# Terrace widths between two straight steps

Dear colleague,

A step that wanders between two straight neighbours a distance $2L$ apart, with no energetic interaction except the rule that steps may not touch, has the terrace-width distribution

$$P(s)=\sin^2\!\left(\frac{\pi s}{2}\right),\qquad s=\frac{\ell}{L},\qquad 0\le s\le 2 ,$$

where $\ell$ is the width of the terrace on one side of the wandering step. Its variance is $1/3-2/\pi^2$. I derive this from the terrace-step-kink model, so that each premise corresponds to a rule in your Monte Carlo program. The same algebra then gives the effect of a finite lattice spacing and of a finite step length.

## 1. Premises

**Geometry.** The steps run along $y$. The $M$ lattice rows along the step carry the index $j=0,\dots,M-1$. The two neighbours are straight and fixed at $x=0$ and $x=2L=Na$, where $a$ is the lattice spacing across the terraces and $N\ge 4$ is an integer. In row $j$ the wandering step sits at $x=n_ja$ with integer $n_j$.

**Hard core.** The wandering step may not touch a neighbour, so $n_j\in\{1,\dots,N-1\}$.

**Kinks.** From one row to the next the step moves by $0$ or $\pm1$ lattice spacings. A move of $\pm1$ is a kink and costs the energy $\varepsilon$. The energy of a configuration is therefore

$$E=\varepsilon\sum_{j=0}^{M-1}|n_{j+1}-n_j| ,\qquad |n_{j+1}-n_j|\le 1 .$$

**Ends.** The step is periodic, $n_M=n_0$, with $M\ge 3$.

**Equilibrium.** Configurations have Boltzmann weights at temperature $T$. One kink contributes the factor

$$w=e^{-\varepsilon/k_BT},\qquad w>0 .$$

The terrace to the left of the wandering step has width $\ell=na$, and the one to the right has width $2L-\ell$. With $L=Na/2$, the scaled left width is $s_n=2n/N$.

## 2. Why the simulation samples these weights

Let one Monte Carlo move pick a row at random and propose to shift $n_j$ by $+1$ or $-1$ with equal probability. A proposal that breaks the hard-core rule or the kink rule is rejected. Any other is accepted with probability $\min(1,e^{-\Delta E/k_BT})$. Proposals are symmetric, so this acceptance rule satisfies detailed balance with respect to the Boltzmann weights.

The moves also connect all configurations. Let $h>1$ be the largest $n_j$ in a configuration, and choose a row where it occurs. The adjacent rows have the value $h$ or $h-1$. Lowering the chosen row to $h-1$ leaves differences of $1$ or $0$, so the move is allowed. It reduces $\sum_j n_j$ by one. Repetition leads to the straight configuration with all $n_j=1$. Every move can be reversed, so any configuration can be reached from any other.

The number of configurations is finite. By the ergodic theorem for finite connected Markov chains, time averages of the simulation converge to the Boltzmann averages. Those averages are what I calculate next.

## 3. The transfer matrix

Define the $(N-1)\times(N-1)$ matrix

$$T_{nn'}=\delta_{n,n'}+w\left(\delta_{n,n'+1}+\delta_{n,n'-1}\right),\qquad n,n'=1,\dots,N-1 .$$

Its element $T_{nn'}$ is the Boltzmann factor for a step at $n$ in one row and at $n'$ in the next. Forbidden jumps have the element zero. Positions $0$ and $N$ do not occur among the indices, which enforces the hard core.

The weight of a configuration is a product of such elements. Summing over all configurations of the periodic step gives a chain of matrix products:

$$Z=\sum_{n_0,\dots,n_{M-1}}T_{n_0n_1}T_{n_1n_2}\cdots T_{n_{M-1}n_0}=\operatorname{Tr}T^M .$$

To obtain the probability that row $0$ has the position $n$, hold $n_0=n$ and sum over the other rows:

$$p_n^{(M)}=\frac{(T^M)_{nn}}{\operatorname{Tr}T^M} .$$

Periodicity makes all rows equivalent, so this is also the expected histogram taken over all rows.

## 4. Eigenvectors and eigenvalues

Try the vectors

$$\phi_m(n)=\sqrt{\frac2N}\,\sin\frac{\pi mn}{N},\qquad m=1,\dots,N-1 .$$

They vanish at $n=0$ and $n=N$. The missing neighbours of the end positions $1$ and $N-1$ can therefore be written as terms with value zero, and the same equation holds at every position:

$$(T\phi_m)(n)=\phi_m(n)+w\left[\phi_m(n+1)+\phi_m(n-1)\right].$$

The identity $\sin(\alpha+\beta)+\sin(\alpha-\beta)=2\sin\alpha\cos\beta$, with $\alpha=\pi mn/N$ and $\beta=\pi m/N$, turns the bracket into $2\cos(\pi m/N)\,\phi_m(n)$. Hence

$$T\phi_m=\lambda_m\phi_m,\qquad \lambda_m=1+2w\cos\frac{\pi m}{N}.$$

The cosine decreases strictly for arguments between $0$ and $\pi$, so these are $N-1$ different eigenvalues. Since $T$ is real and symmetric, eigenvectors of different eigenvalues are orthogonal. The $N-1$ vectors thus form a complete set.

For the normalisation, use $\sin^2\alpha=(1-\cos2\alpha)/2$:

$$\sum_{n=1}^{N-1}\phi_m(n)^2=\frac1N\sum_{n=0}^{N-1}\left(1-\cos\frac{2\pi mn}{N}\right)=1 .$$

The cosine sum vanishes because it is the real part of a geometric sum over a complete set of phases, with ratio $e^{2\pi im/N}\ne1$.

Expanding $T^M$ in these vectors gives

$$p_n^{(M)}=\sum_{m=1}^{N-1}q_m\,\phi_m(n)^2,\qquad q_m=\frac{\lambda_m^M}{\sum_{k=1}^{N-1}\lambda_k^M}. \tag{1}$$

## 5. The long step

The eigenvalue $\lambda_1$ has the largest magnitude. First, $\lambda_1>\lambda_m$ for $m\ge2$, since the cosine decreases. Second, $\cos(\pi m/N)\ge-\cos(\pi/N)$ for all allowed $m$, so

$$\lambda_1+\lambda_m=2+2w\left[\cos\frac{\pi}{N}+\cos\frac{\pi m}{N}\right]\ge 2>0 ,$$

which means $\lambda_m>-\lambda_1$. Therefore $|\lambda_m|<\lambda_1$ for every $m\ge2$.

As $M\to\infty$ at fixed $N$, all ratios $(\lambda_m/\lambda_1)^M$ with $m\ge2$ tend to zero. Then $q_1\to1$, the other $q_m\to0$, and

$$p_n=\lim_{M\to\infty}p_n^{(M)}=\frac2N\sin^2\frac{\pi n}{N}. \tag{2}$$

The kink factor $w$ has dropped out. Temperature and kink energy affect the eigenvalues, but the leading eigenvector depends on $N$ alone. In the long-step limit, the distribution is thus the same at every positive temperature.

The square has a direct meaning. Consider a piece of step that starts at $n$ and continues for $r$ rows with a free far end. Its total weight is

$$\sum_{n'}(T^r)_{nn'}\;\simeq\;\lambda_1^r\,\phi_1(n)\sum_{n'}\phi_1(n')\qquad (r\to\infty).$$

A starting point close to a neighbour has a smaller weight, because more of its continuations run into the forbidden positions. The step continues in both directions from the row under study. Each direction supplies one factor $\phi_1(n)$, and their product is the sine squared.

## 6. From the lattice to the scaled width

Successive values of $s_n=2n/N$ differ by $\Delta s=2/N$. Dividing the probability in (2) by this bin width gives the height of the normalised histogram:

$$\frac{p_n}{\Delta s}=\frac N2\cdot\frac2N\sin^2\frac{\pi n}{N}=\sin^2\frac{\pi s_n}{2}. \tag{3}$$

So the histogram heights lie on the curve $\sin^2(\pi s/2)$ for every allowed $N$. Now let $N\to\infty$. The probability of finding $s$ in a fixed interval is a Riemann sum of (3), and it converges to the integral of

$$P(s)=\sin^2\frac{\pi s}{2},\qquad 0\le s\le2 . \tag{4}$$

The order of limits is part of the premise: first a long step, then a fine lattice. Section 8 shows how the required step length grows with $N$.

The cumulative distribution follows from $\sin^2\alpha=(1-\cos2\alpha)/2$:

$$\int_0^sP(s')\,ds'=\frac s2-\frac{\sin\pi s}{2\pi}. \tag{5}$$

At $s=2$ this equals $1$, which confirms the normalisation. At $s=1/2$ it gives $1/4-1/(2\pi)=$ 0.0908, the probability that the left terrace is narrower than half its mean width. For small $s$, the density (4) starts as $\pi^2s^2/4$.

## 7. Mean and variance

The density satisfies $P(2-s)=P(s)$, so the mean is $\langle s\rangle=1$. In physical units the mean width is $L$.

For the variance, set $u=s-1$. Then $\sin^2[\pi(1+u)/2]=\cos^2(\pi u/2)=(1+\cos\pi u)/2$, and

$$\sigma^2=\int_{-1}^{1}u^2\,\frac{1+\cos\pi u}{2}\,du=\frac13+\int_0^1u^2\cos\pi u\,du .$$

The last step uses the even symmetry of the integrand. Integrate by parts once. The boundary term vanishes because $\sin\pi=0$:

$$\int_0^1u^2\cos\pi u\,du=-\frac2\pi\int_0^1u\sin\pi u\,du .$$

A second integration by parts gives

$$\int_0^1u\sin\pi u\,du=\left[-\frac{u\cos\pi u}{\pi}\right]_0^1+\frac1\pi\int_0^1\cos\pi u\,du=\frac1\pi .$$

The result is

$$\sigma^2=\frac13-\frac{2}{\pi^2}. \tag{6}$$

Its value is 0.131, and the standard deviation of the physical width is $\sigma L$ with $\sigma=$ 0.362.

The two terms can be read separately. If every position between the neighbours were equally probable, the density would be $1/2$ on $0\le s\le2$ and the variance would be $1/3$. The reduction by $2/\pi^2$ comes from the connection between rows, which suppresses positions near the neighbours as described in Section 5.

The right-hand terrace has scaled width $2-s$. Its variance is also $\sigma^2$, and its covariance with the left-hand width is $-\sigma^2$, because the two widths have a fixed sum.

## 8. Corrections for your finite lattice

A simulation has finite $N$ and $M$. Both effects follow from the variance of each term in (1). Let $V_m$ be the variance of $s_n=2n/N$ under the probabilities $\phi_m(n)^2$. These probabilities are unchanged by $n\to N-n$, so the mean of $n$ is $N/2$ for every $m$.

The mean square position is

$$\langle n^2\rangle_m=\frac1N\sum_{n=0}^{N-1}n^2-\frac1N\operatorname{Re}S_2,\qquad S_k=\sum_{n=0}^{N-1}n^k\omega^n,\qquad \omega=e^{2\pi im/N}.$$

Multiply $S_1$ and $S_2$ by $\omega-1$ and shift the summation index in the first part. Since $\omega^N=1$ and $\sum_{n=1}^{N-1}\omega^n=-1$,

$$(\omega-1)S_1=(N-1)-\sum_{n=1}^{N-1}\omega^n=N ,$$

$$(\omega-1)S_2=(N-1)^2+\sum_{n=1}^{N-1}(1-2n)\omega^n=N^2-2N-2S_1 .$$

Write $\theta=\pi m/N$. Then $1/(\omega-1)=-\tfrac12-\tfrac i2\cot\theta$. The real part of its square is $(1-\cot^2\theta)/4$, so

$$\operatorname{Re}S_2=-\frac{N^2-2N}{2}-\frac N2\left(1-\cot^2\theta\right)=-\frac{N^2}{2}+\frac{N}{2\sin^2\theta}.$$

The plain sum of squares is $(N-1)N(2N-1)/6$. Combining the terms yields

$$\langle n^2\rangle_m=\frac{2N^2+1}{6}-\frac{1}{2\sin^2\theta}.$$

Subtract $N^2/4$ and multiply by $4/N^2$:

$$V_m=\frac13+\frac{2}{3N^2}-\frac{2}{N^2\sin^2(\pi m/N)}. \tag{7}$$

**Finite lattice spacing.** For a long step the variance is $V_1$. Insert $1/\sin^2\theta=1/\theta^2+1/3+\theta^2/15+O(\theta^4)$ with $\theta=\pi/N$. The terms of order $N^{-2}$ cancel:

$$V_1=\frac13-\frac2{\pi^2}-\frac{2\pi^2}{15N^4}+O(N^{-6}). \tag{8}$$

**Finite step length.** Every term in (1) has the same mean, so the variances combine linearly:

$$V^{(M)}=\sum_{m=1}^{N-1}q_mV_m . \tag{9}$$

Take $w<1/2$, which makes all $\lambda_m$ and all $q_m$ positive. Since $\sin^2(\pi m/N)\ge\sin^2(\pi/N)$, equation (7) gives $V_m\ge V_1$, with strict inequality for $m=2$ when $N\ge4$. A finite periodic step therefore has a larger variance than a long one.

The slowest correction comes from $m=2$:

$$V^{(M)}-V_1\simeq(V_2-V_1)\,e^{-M/\xi},\qquad \xi=\frac{1}{\ln(\lambda_1/\lambda_2)}\qquad(M\to\infty). \tag{10}$$

The length $\xi$ is counted in rows. Expanding the two cosines for large $N$ gives $\ln(\lambda_1/\lambda_2)\simeq3\pi^2w/[(1+2w)N^2]$, and hence

$$\xi\simeq\frac{(1+2w)N^2}{3\pi^2w}. \tag{11}$$

Doubling the distance between the neighbours thus multiplies the leading estimate of $\xi$ by four. Lowering the temperature reduces $w$ and raises this estimate. Temperature enters here, through the length needed to reach the limit, although it is absent from the limiting distribution (2).

## 9. A numerical case for the Monte Carlo model

Take a model surface with the neighbours $N=$ 20 lattice spacings apart, so the mean terrace width is 10 spacings. Let the temperature be 600 K and the assumed kink energy 0.1 eV. The kink factor is then $w=$ 0.145, which is below $1/2$, so the inequalities of Section 8 apply.

The first two eigenvalues are $\lambda_1=$ 1.2856 and $\lambda_2=$ 1.2750. They give $\xi=$ 121 rows from (10). The large-$N$ formula (11) gives 120 rows.

For a long step, equation (7) predicts the variance $V_1=$ 0.130683. The continuum value (6) is 0.130691. Their difference is 8.3 × 10⁻⁶, and it is due to the lattice spacing.

Equation (9) gives the expected variance for three periodic step lengths:

| Rows $M$ | Variance $V^{(M)}$ | Excess over $V_1$ (percent) |
|---|---|---|
| 200 | 0.15670 | 20 |
| 600 | 0.13174 | 0.81 |
| 2000 | 0.13068 | 7.6 × 10⁻⁶ |

The shortest step exceeds the long-step variance by more than a tenth. At 600 rows the excess is below one percent.

The histogram shows where the additional variance comes from. Its height for finite $M$ is $(N/2)p_n^{(M)}=\sum_mq_m\sin^2(\pi mn/N)$:

| Position $n$ | Scaled width $s_n$ | Height, long step | Height, 200 rows |
|---|---|---|---|
| 1 | 0.10 | 0.0245 | 0.0377 |
| 5 | 0.50 | 0.500 | 0.579 |
| 10 | 1.0 | 1 | 0.841 |

On the short step, the height at the centre is lower and the heights at the other two listed positions are greater. If your histogram is broader than $\sin^2(\pi s/2)$ in this way, compare $M$ with $\xi$ before you attribute the difference to an interaction between steps. For this model at 2000 rows, the predicted variance is 0.1307, which agrees with $1/3-2/\pi^2$ to within one part in a thousand.

The plot below shows the histogram height against $s$ for the long step and for 200 rows, with $N=$ 20, a temperature of 600 K and a kink energy of 0.1 eV; the curves are drawn continuously through the allowed values $s_n$. The short step has a lower, broader maximum at $s=1$ and more weight towards both neighbours.

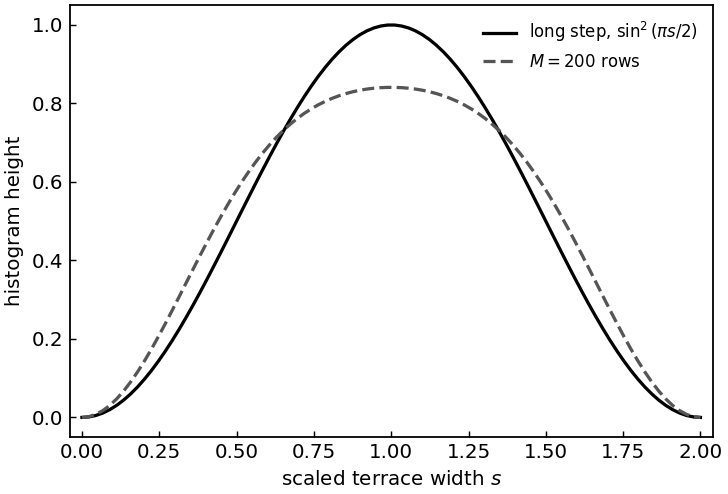

